The energy and the specific mass shift (SMS) of a trial $1s2p$, $J=1$ state of heliumlike $Z=30$ are tied together by the admixture of the upper eigenstate, $^1P_1$, into the lower, $^3P_1$. If its weight is $w$ and the levels lie $\Delta=1.85\,E_h$ apart, the energy excess is $w\Delta$, whereas the SMS also contains an interference term $\pm2|S_{12}|\sqrt{w(1-w)}$, with $S_{12}$ the SMS matrix element between the eigenstates. The curve in Fig. 1 therefore folds vertically at the diamond, and its opening measures $S_{12}$. At an excess of $0.05\,E_h$ ($w=0.027$) the branches are about 28 units apart, so $|S_{12}|\approx28/(4\times0.162)\approx43\,E_h\,m_e/M$, comparable with the SMS of the level itself.

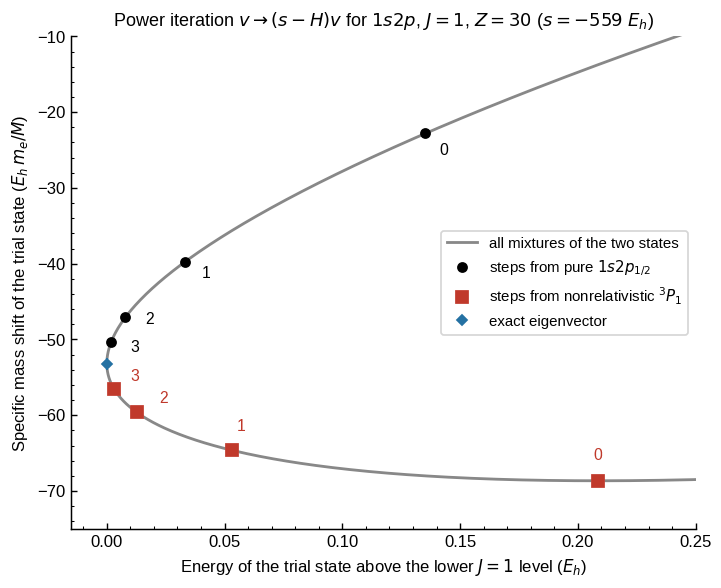

**Figure 1.** SMS against energy excess for real, normalized mixtures of $1s2p_{1/2}$ and $1s2p_{3/2}$ ($J=1$, $Z=30$). Labels count applications of $s-H$, starting from pure $1s2p_{1/2}$ (circles) or the nonrelativistic $^3P_1$ mixture (squares); the diamond marks the exact eigenvector of the two-state matrix. Hydrogenic Dirac orbitals are used; correlation beyond this mixing and the Breit interaction between the electrons are omitted.

Close to the fold, each iteration reduces the energy excess about fourfold but the SMS error only about twofold, as circles 2 and 3 show. An excess of $0.01\,E_h$, below two parts in $10^5$ of the total energy, still displaces the SMS by roughly 6 units. Nor does energy rank the two starting states by the quality of their SMS: compare the horizontal and vertical distances of the points labelled 0 from the diamond. The positive SMS of the admixed $^1P_1$ reinforces the interference term on the upper branch and partly cancels it on the lower. Convergence must therefore be judged on the mass shift itself.